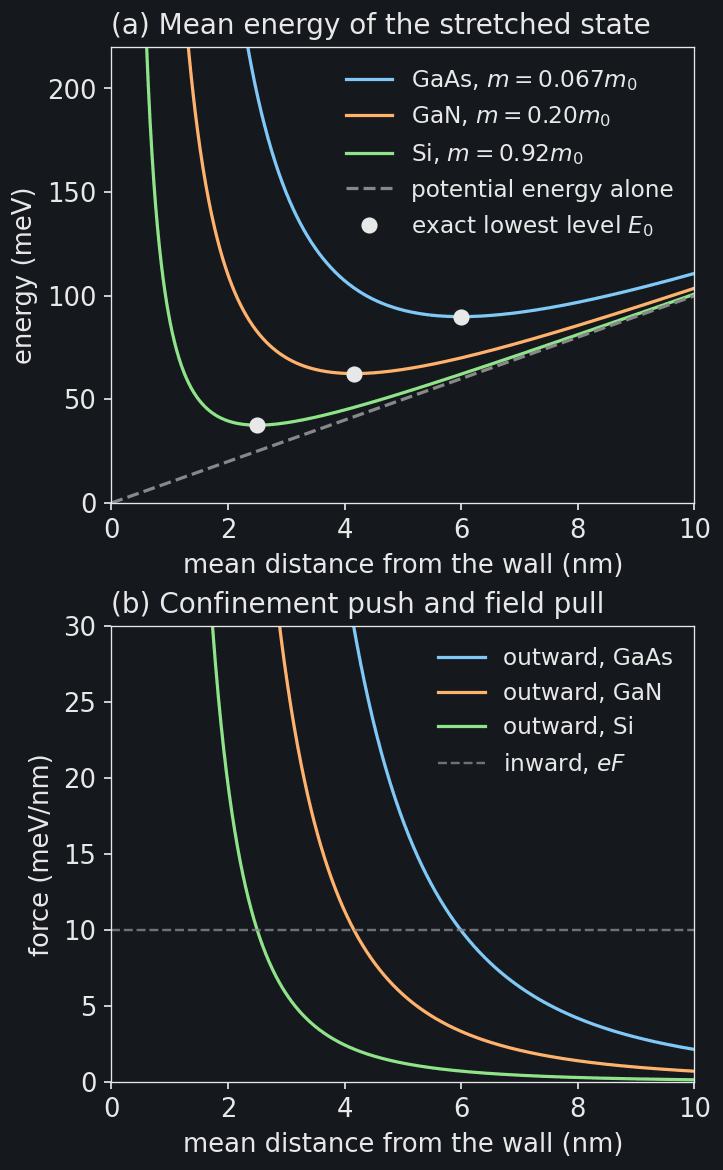

You can get both answers from panel (b): the field that holds a GaAs electron at a mean distance of 5 nm from the wall, and whether it will stay there. The dashed line belongs to one field, $10^7$ V/m, but the three solid curves belong to none. They depend only on the mass and on how tightly the state is squeezed, so for another field you slide the dashed line up or down and leave the rest alone.

**The number**

1. Go up from 5 nm to the light-blue curve and read its height, $f$, in meV/nm. That is the pull $eF$ you need, and the field is $f\times10^6$ V/m.
2. Your $f$ lies above the dashed line, so the field drawn is too weak for 5 nm. On the same vertical, the orange and green curves lie below the line: in GaN and Si that field would already draw the electron closer than 5 nm.
3. The level energy, measured from the potential at the wall, is $E_0=\tfrac32 f d$ with $d=5$ nm, or $7.5\,f$ in meV. You should land close to 130 meV.

The factor $\tfrac32$ can be checked in panel (a). Drop vertically from any white point to the dashed line. That drop is the kinetic energy, and it is half the height of the dashed line at that place. The reason is that squeezing the state changes its kinetic energy as $1/d^2$ and its potential energy as $d$. At the minimum the two slopes cancel, $2\langle T\rangle/d=eF$, so $\langle T\rangle$ is half of $eFd$.

This is no variational estimate, although it looks like one. The curves come from stretching the exact ground state of a particle in a uniform field against an impenetrable wall. Changing the field or the mass only rescales that state, so the stretched family contains the true ground state for every field. Your crossing at 5 nm is therefore exact within the model, apart from reading error.

**Why it stays there**

Look at how the curves pass through the dashed line. Left of a crossing the outward push is larger, and right of it the inward pull is larger. Either displacement is opposed. Since the push falls as $1/d^3$, from arbitrarily large values towards zero, a horizontal line at any positive height cuts each curve exactly once. Every field, however weak, gives one resting distance, and it is stable.

The push is also more than a slope of an energy curve. For a wave function that vanishes at a hard wall, the mean force exerted by the wall is

$$
\frac{\hbar^2}{2m}\,|\psi'(0)|^2 .
$$

For this family of states, that expression equals the plotted push at every $d$. Both scale as $1/d^3$, and both must equal $eF$ in the stationary state, where the mean momentum doesn't change. So if you prepared a stretched state and released it, the difference between solid curve and dashed line would be the initial rate of change of its mean momentum. The electron is held off the wall by the steepness of its wave function at the wall, even though its density there is zero.

Slide the dashed line down to zero and the crossing runs off to infinite distance. In panel (a) the same change flattens the dashed line, leaving only the falling kinetic branch and no minimum. The bound state vanishes because nothing opposes the push.

The same test works for other attractions: compare how steeply push and pull rise towards the wall. An image-type potential, $-1/z$, gives a pull growing as $1/d^2$, which the $1/d^3$ push still beats at short range. For $-1/z^2$ the two have the same power, so they can't cross at an isolated distance, and the stable standoff is lost.

**Which panel to trust for what**

Take energies from (a) and distances from (b). Near the minimum, a 10% error in $d$ changes the energy by only about 1%, so the bottom of the curve locates the level well and the distance poorly. At a crossing, a 10% error in the force moves $d$ by only about 3%. You are going the other way, from distance to field, so the factor of three works against you: a 2% tolerance on $d$ is a 6% tolerance on $F$.

For a real heterostructure, the wall matters more than your ruler. With a high but finite barrier $V_0$ and the same mass on both sides, the wall acts as if it were moved back by about $\hbar/\sqrt{2mV_0}$. For the GaAs mass and $V_0=1$ eV that is 0.75 nm. At your field, the electron would sit nearer to the interface by roughly that much, and the level would drop by about $0.75f$, a tenth of its value. If your decision turns on less than that, solve the finite barrier. If the well holds enough charge to bend the potential, solve for the field self-consistently too, because the horizontal line in (b) assumes that the pull is the same at every distance.